\section*{The Breit operator from transverse-photon exchange}

\subsection*{Conventions and result}

We use Gaussian units with $\hbar=c=1$, so that $e^2$ is the fine-structure constant; $c$ is restored in the second derivation, where it counts orders. Two spin-$\tfrac12$ point particles, labelled $\nu=1,2$, have charges $q_\nu$ and Dirac Hamiltonians
\begin{equation}
h_\nu=\boldsymbol\alpha_\nu\cdot\mathbf p_\nu+\beta_\nu m_\nu+W_\nu(\mathbf r_\nu),
\end{equation}
where $W_\nu$ is a static external potential energy. The Dirac matrices are in the standard representation, and those of different particles commute. We write $\mathbf r=\mathbf r_1-\mathbf r_2$, $r=|\mathbf r|$ and $\mathbf n=\mathbf r/r$, and sum over repeated Cartesian indices $i,j$.

To first order in $q_1q_2$ and at zero energy transfer, the interaction is
\begin{equation}\label{eq:V}
V=\frac{q_1q_2}{r}\left[1-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)}{2}\right].
\end{equation}
The first term is the Coulomb interaction. The rest is the Breit operator $V_B=V_G+V_{\rm ret}$, the sum of the Gaunt term and the retardation term:
\begin{align}
V_G&=-\frac{q_1q_2}{r}\,\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2,\label{eq:G}\\
V_{\rm ret}&=\frac{q_1q_2}{2r}\left[\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2-(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)\right].\label{eq:R}
\end{align}

\subsection*{Route 1: one-photon exchange in Coulomb gauge}

\paragraph{Hamiltonian.}
In the gauge $\nabla\cdot\mathbf A=0$ the scalar potential gives the instantaneous Coulomb interaction, and the quantised field is transverse:
\begin{equation}
H=h_1+h_2+\frac{q_1q_2}{r}+H_{\rm rad}-\sum_\nu q_\nu\,\boldsymbol\alpha_\nu\cdot\mathbf A(\mathbf r_\nu).
\end{equation}
Here $H_{\rm rad}$ assigns the energy $k=|\mathbf k|$ to each photon. In a periodic box of volume $\Omega$,
\begin{equation}
\mathbf A(\mathbf x)=\sum_{\mathbf k,s}\sqrt{\frac{2\pi}{k\Omega}}\;\boldsymbol\epsilon_{\mathbf ks}\left(d_{\mathbf ks}e^{i\mathbf k\cdot\mathbf x}+d^\dagger_{\mathbf ks}e^{-i\mathbf k\cdot\mathbf x}\right),
\end{equation}
where $d_{\mathbf ks}$ annihilates a photon. The two real polarisation vectors are perpendicular to $\hat{\mathbf k}=\mathbf k/k$, so that
\begin{equation}
\sum_s\epsilon^i_{\mathbf ks}\epsilon^j_{\mathbf ks}=\delta_{ij}-\hat k_i\hat k_j .
\end{equation}

\paragraph{The two time orderings.}
Consider a transition $|ab\rangle\to|a'b'\rangle$ between products of positive-energy eigenstates of $h_1$ and $h_2$, with no photon present at the start or the end. We require equal total energies and define the energy transfer
\begin{equation}
\omega=E_a-E_{a'}=E_{b'}-E_b .
\end{equation}
The coupling to $\mathbf A$ changes the photon number by one, so it first contributes in second-order perturbation theory. Emission and absorption by the same particle give self-energy terms proportional to $q_\nu^2$, which we leave out. Two terms proportional to $q_1q_2$ remain.

If particle 1 emits, the intermediate state is $|a'b;\mathbf ks\rangle$, the energy denominator is $\omega-k$, and the plane waves combine to $e^{-i\mathbf k\cdot\mathbf r}$. If particle 2 emits, the intermediate state is $|ab';\mathbf ks\rangle$, the denominator is $-\omega-k$, and the plane waves combine to $e^{i\mathbf k\cdot\mathbf r}$. The polarisation sum is even in $\mathbf k$, so the substitution $\mathbf k\to-\mathbf k$ in the first term makes the numerators equal. The field normalisation and the denominators then give
\begin{equation}
\frac{2\pi}{k}\left(\frac{1}{\omega-k}+\frac{1}{-\omega-k}\right)=-\frac{4\pi}{k^2-\omega^2}.
\end{equation}
With $\Omega^{-1}\sum_{\mathbf k}\to\int d^3k/(2\pi)^3$, the amplitude is $\langle a'b'|V_T(\omega)|ab\rangle$, where
\begin{align}
V_T(\omega)&=-q_1q_2\,\alpha_1^i\alpha_2^j\,D_{ij}(\mathbf r,\omega),\label{eq:VT}\\
D_{ij}(\mathbf r,\omega)&=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi\,e^{i\mathbf k\cdot\mathbf r}}{k^2-\omega^2}\left(\delta_{ij}-\hat k_i\hat k_j\right).\label{eq:D}
\end{align}
At the pole $k=|\omega|$ we take the principal value, which selects the real part of the kernel.

\paragraph{Zero frequency.}
We now set $\omega=0$, while the integral still runs over all photon wave vectors. The factor $1/k^2$ cancels against the volume element:
\begin{equation}
D_{ij}(\mathbf r,0)=\frac{2}{\pi}\int_0^\infty dk\,\left\langle\left(\delta_{ij}-\hat k_i\hat k_j\right)e^{ikr\mu}\right\rangle_{\hat{\mathbf k}} .
\end{equation}
The brackets denote the average over directions, and $\mu=\hat{\mathbf k}\cdot\mathbf n$. Rotational symmetry requires $D_{ij}=D_1\delta_{ij}+D_2\,n_in_j$, so two contractions fix the tensor. With $u=kr$, the trace is
\begin{equation}
3D_1+D_2=\frac{4}{\pi r}\int_0^\infty\frac{\sin u}{u}\,du=\frac{2}{r}.
\end{equation}
The contraction with $n_in_j$ contains the average
\begin{equation}
\frac12\int_{-1}^{1}(1-\mu^2)\,e^{iu\mu}\,d\mu=\frac{2(\sin u-u\cos u)}{u^3}.
\end{equation}
We integrate by parts, using $(\sin u-u\cos u)'=u\sin u$. The boundary terms vanish, and
\begin{equation}
D_1+D_2=\frac{4}{\pi r}\int_0^\infty\frac{\sin u-u\cos u}{u^3}\,du=\frac{2}{\pi r}\int_0^\infty\frac{\sin u}{u}\,du=\frac1r .
\end{equation}
Hence $D_1=D_2=1/(2r)$, that is,
\begin{equation}\label{eq:D0}
D_{ij}(\mathbf r,0)=\frac{\delta_{ij}+n_in_j}{2r}.
\end{equation}
Inserting this in \eqref{eq:VT} gives $V_T(0)=V_B$, and adding the Coulomb term gives \eqref{eq:V}. The $\delta_{ij}$ part of the polarisation sum transforms to $\delta_{ij}/r$ and yields $V_G$. The part $-\hat k_i\hat k_j$ therefore yields $V_{\rm ret}$.

\subsection*{Route 2: the classical action in Lorenz gauge}

\paragraph{Eliminating the field.}
Take two localised classical sources, with charge densities $\rho_\nu(\mathbf r_\nu,t)$ and current densities $\mathbf j_\nu(\mathbf r_\nu,t)$. Each obeys the continuity equation $\dot\rho_\nu+\nabla_\nu\cdot\mathbf j_\nu=0$. We solve the Lorenz-gauge wave equations with half the sum of the retarded and advanced potentials:
\begin{equation}
\phi_2(\mathbf r_1,t)=\int d^3r_2\,\frac{\rho_2(\mathbf r_2,t-r/c)+\rho_2(\mathbf r_2,t+r/c)}{2r}.
\end{equation}
The same formula with $\mathbf j_2/c$ in place of $\rho_2$ gives $\mathbf A_2$. The interaction Lagrangian is
\begin{equation}
L_{\rm int}=-\int d^3r_1\left(\rho_1\phi_2-\frac1c\,\mathbf j_1\cdot\mathbf A_2\right).
\end{equation}
The kernel is even in the time difference, so the action $\int L_{\rm int}\,dt$ is symmetric under exchange of the sources. This one term therefore supplies the forces on both.

\paragraph{Expanding in the delay.}
Odd powers of $r/c$ cancel in the Taylor expansion, and the integrand of $\phi_2$ becomes $\rho_2/r+r\ddot\rho_2/(2c^2)+\dots$ The current term already carries $1/c^2$, so to this order it is taken without delay:
\begin{equation}\label{eq:L}
L_{\rm int}=-\iint d^3r_1\,d^3r_2\left[\frac{\rho_1\rho_2}{r}-\frac{\mathbf j_1\cdot\mathbf j_2}{c^2r}+\frac{r\,\rho_1\ddot\rho_2}{2c^2}\right]+O(c^{-4}).
\end{equation}
A total time derivative does not change the equations of motion, so we may replace $\rho_1\ddot\rho_2$ by $-\dot\rho_1\dot\rho_2$. Continuity turns this into $-(\nabla_1\cdot\mathbf j_1)(\nabla_2\cdot\mathbf j_2)$. We then integrate by parts once in each position, using
\begin{equation}\label{eq:hess}
\frac{\partial^2r}{\partial r_1^i\,\partial r_2^j}=-\frac{\delta_{ij}-n_in_j}{r}.
\end{equation}
For localised sources there are no surface terms, and
\begin{equation}\label{eq:parts}
-\iint r\,(\nabla_1\cdot\mathbf j_1)(\nabla_2\cdot\mathbf j_2)=\iint j_1^i\,j_2^j\,\frac{\delta_{ij}-n_in_j}{r},
\end{equation}
where both sides are integrated over $\mathbf r_1$ and $\mathbf r_2$. Through order $1/c^2$ the Lagrangian is thus equivalent to $-U$, with
\begin{equation}\label{eq:U}
U=\iint\left[\frac{\rho_1\rho_2}{r}-\frac{\mathbf j_1\cdot\mathbf j_2}{c^2r}+\frac{\mathbf j_1\cdot\mathbf j_2-(\mathbf j_1\cdot\mathbf n)(\mathbf j_2\cdot\mathbf n)}{2c^2r}\right].
\end{equation}
The second term is the instantaneous magnetic interaction of the currents. The third comes from the delay in the scalar potential.

\paragraph{Point charges.}
For point charges with velocities $\mathbf v_\nu$, each $\rho_\nu$ is $q_\nu$ times a delta function and $\mathbf j_\nu=\rho_\nu\mathbf v_\nu$. Equation \eqref{eq:U} then gives the interaction part of the Darwin Lagrangian,
\begin{equation}\label{eq:Darwin}
L_D=-U=-\frac{q_1q_2}{r}\left[1-\frac{\mathbf v_1\cdot\mathbf v_2+(\mathbf v_1\cdot\mathbf n)(\mathbf v_2\cdot\mathbf n)}{2c^2}\right].
\end{equation}

\paragraph{Hamiltonian and quantisation.}
Let $L_0$ be the Lagrangian of the two particles without their mutual interaction. The Hamiltonian is $\sum_\nu\mathbf p_\nu\cdot\mathbf v_\nu-L_0+U$. At fixed momenta, the combination $\sum_\nu\mathbf p_\nu\cdot\mathbf v_\nu-L_0$ is stationary at the unperturbed velocities. The change of the velocities therefore drops out in first order, and the interaction Hamiltonian is $+U$.

The velocity operator of a Dirac particle is $i[h_\nu,\mathbf r_\nu]=\boldsymbol\alpha_\nu$ in units of $c$. We quantise by the rule $\mathbf v_\nu/c\to\boldsymbol\alpha_\nu$. No ordering question arises, because $\boldsymbol\alpha_1$ and $\boldsymbol\alpha_2$ commute with each other and with the positions. The rule turns $U$ into \eqref{eq:V}. The magnetic term of \eqref{eq:U} becomes $V_G$, and the delay term becomes $V_{\rm ret}$.

\subsection*{What each route assumes}

\paragraph{Route 1.}
The premises are minimal coupling of point Dirac particles, first order in $q_1q_2$, positive-energy states of equal total energy, and $\omega=0$. No expansion in the velocities or in the external potential is made. For identical particles, the direct and exchange matrix elements each have their own $\omega$.

To find what the last premise requires, we return to \eqref{eq:D}. The principal-value transform of $4\pi/(k^2-\omega^2)$ is $\cos(\omega r)/r$. Partial fractions in $k^2$ and the replacement $k_ik_j\to-\partial_i\partial_j$ give
\begin{align}
D_{ij}(\mathbf r,\omega)&=\delta_{ij}\frac{\cos\omega r}{r}+\partial_i\partial_j\frac{\cos\omega r-1}{\omega^2r}\nonumber\\
&=\frac{\delta_{ij}+n_in_j}{2r}+\frac{\omega^2r}{8}\left(n_in_j-3\delta_{ij}\right)+O(\omega^4r^3).
\end{align}
The correction to \eqref{eq:D0} is of relative order $(\omega r)^2$. The condition is therefore $|\omega|r\ll1$ over the separations that contribute to the matrix element.

\paragraph{Route 2.}
The premises are a classical field, conserved and localised sources, and time-symmetric potentials, which remove the terms odd in the delay. Truncating \eqref{eq:L} requires the sources to change little during the time $r/c$; for point charges this includes $v_\nu\ll c$. For time-independent densities the omitted terms vanish, whatever the size of the currents. The passage to the Hamiltonian is of first order in $q_1q_2$. The rule $\mathbf v/c\to\boldsymbol\alpha$ is an added postulate, whereas Route 1 obtains the matrices from the Dirac coupling.

\paragraph{Both routes.}
The masses do not enter the interaction, so \eqref{eq:V} holds for unequal masses as well. Both derivations stop at first order in $q_1q_2$: they establish $V$ for first-order matrix elements and do not determine the terms of order $(q_1q_2)^2$.

\subsection*{The $1s^2$ ground state of Pb$^{80+}$}

\paragraph{Model.}
We treat the nucleus as a fixed point charge with $Z=82$ and work to first order in the electron--electron interaction, without self-energy or vacuum polarisation. Then $q_1q_2=e^2$ and $W(\mathbf x)=-\zeta/x$, with $\zeta=Ze^2$. Define $\gamma=\sqrt{1-\zeta^2}$, $\eta=\zeta/(1+\gamma)$ and $\lambda=m\zeta$, where $m$ is the electron mass. The $1s$ orbital has energy $m\gamma$ and, for a normalised two-spinor $\chi$, the form
\begin{equation}
\psi_\chi(\mathbf x)=\sqrt{\frac{w(x)}{1+\eta^2}}\begin{pmatrix}\chi\\ i\eta\,(\boldsymbol\sigma\cdot\hat{\mathbf x})\,\chi\end{pmatrix},\qquad
w(x)=\frac{(2\lambda)^{2\gamma+1}x^{2\gamma-2}e^{-2\lambda x}}{4\pi\,\Gamma(2\gamma+1)}.
\end{equation}
In the antisymmetric ground state the two spinors form a singlet, with $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2=-3$. Both orbitals have the same energy, so $\omega=0$ in the direct and exchange elements alike. The zero-frequency premise of Route 1 is thus met without any expansion in $\zeta$.

\paragraph{The retardation term vanishes.}
The Pauli commutation relations and $2\eta/(1+\eta^2)=\zeta$ give
\begin{equation}
\psi_{\chi'}^\dagger\psi_\chi=w\,\chi'^\dagger\chi,\qquad
\psi_{\chi'}^\dagger\boldsymbol\alpha\,\psi_\chi=\zeta\,w\,\chi'^\dagger(\boldsymbol\sigma\times\hat{\mathbf x})\chi .
\end{equation}
This current has zero divergence, since $w$ is spherically symmetric. By \eqref{eq:parts} the expectation value of $V_{\rm ret}$ is zero, and the Breit energy $E_B$ equals the Gaunt energy.

\paragraph{Coulomb and Gaunt energies.}
Let $r_<$ and $r_>$ be the smaller and larger of $r_1$ and $r_2$. By the multipole expansion, the angular average of $1/r$ is $1/r_>$, and that of $\hat r_1^i\hat r_2^j/r$ is $\delta_{ij}\,r_</(9r_>^2)$. The average of $(\boldsymbol\sigma_1\times\hat{\mathbf r}_1)\cdot(\boldsymbol\sigma_2\times\hat{\mathbf r}_2)/r$ is then $\tfrac29\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\,r_</r_>^2$. For the singlet,
\begin{equation}
E_C=e^2\left\langle\frac{1}{r_>}\right\rangle,\qquad
E_B=\frac23\,e^2\zeta^2\left\langle\frac{r_<}{r_>^2}\right\rangle,
\end{equation}
with averages taken over $w(r_1)\,w(r_2)$. Substituting $r_<=t\,r_>$ and integrating over $r_>$ gives $\langle r_<^l/r_>^{l+1}\rangle=2\lambda I_l$, where
\begin{equation}
I_l=\frac{2\,\Gamma(4\gamma+1)}{\Gamma(2\gamma+1)^2}\int_0^1\frac{t^{2\gamma+l}}{(1+t)^{4\gamma+1}}\,dt .
\end{equation}
The energies are therefore
\begin{equation}\label{eq:E}
E_C=2\,me^2\zeta\,I_0,\qquad E_B=\frac43\,me^2\zeta^3I_1 .
\end{equation}
As $\zeta\to0$, $I_0\to\tfrac5{16}$ and $I_1\to\tfrac3{16}$, so the leading terms are $\tfrac58me^2\zeta$ and $\tfrac14me^2\zeta^3$.

For Pb$^{80+}$ we have $\zeta=0.5984$, $\gamma=0.8012$, $I_0=0.3665$ and $I_1=0.2130$. The model gives the following energies.

\begin{center}
\begin{tabular}{lcc}
\hline
Contribution & Equation \eqref{eq:E} (eV) & Leading term in $\zeta$ (eV)\\
\hline
Coulomb, $E_C$ & 1635.5 & 1394.6\\
Breit, $E_B$ & 226.9 & 199.7\\
Sum & 1862.5 & 1594.3\\
\hline
\end{tabular}
\end{center}

The Breit energy is positive, so transverse-photon exchange reduces the binding. It amounts to 13.9\% of the Coulomb repulsion and exceeds its own leading term in $\zeta$ by 14\%.

How large must the nuclear charge be for the Breit energy, and for the terms of higher order in $\zeta$, to matter? The figure shows $E_C$ and $E_B$ from \eqref{eq:E}, together with their leading terms, against $Z$ for the $1s^2$ state of a point nucleus. The Breit energy starts as $Z^3$ and the Coulomb energy as $Z$, so $E_B$ becomes a sizeable fraction of $E_C$ only in heavy ions, where both also rise visibly above their leading terms.

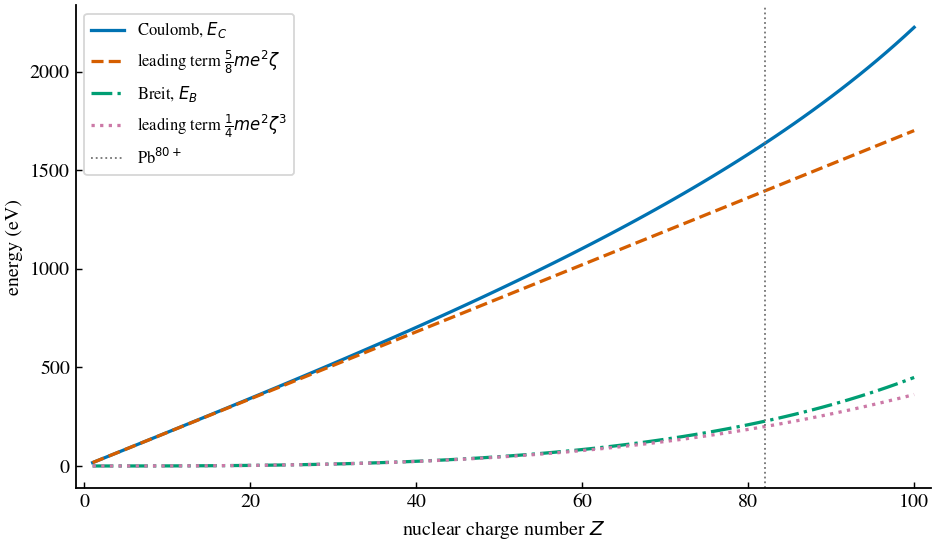

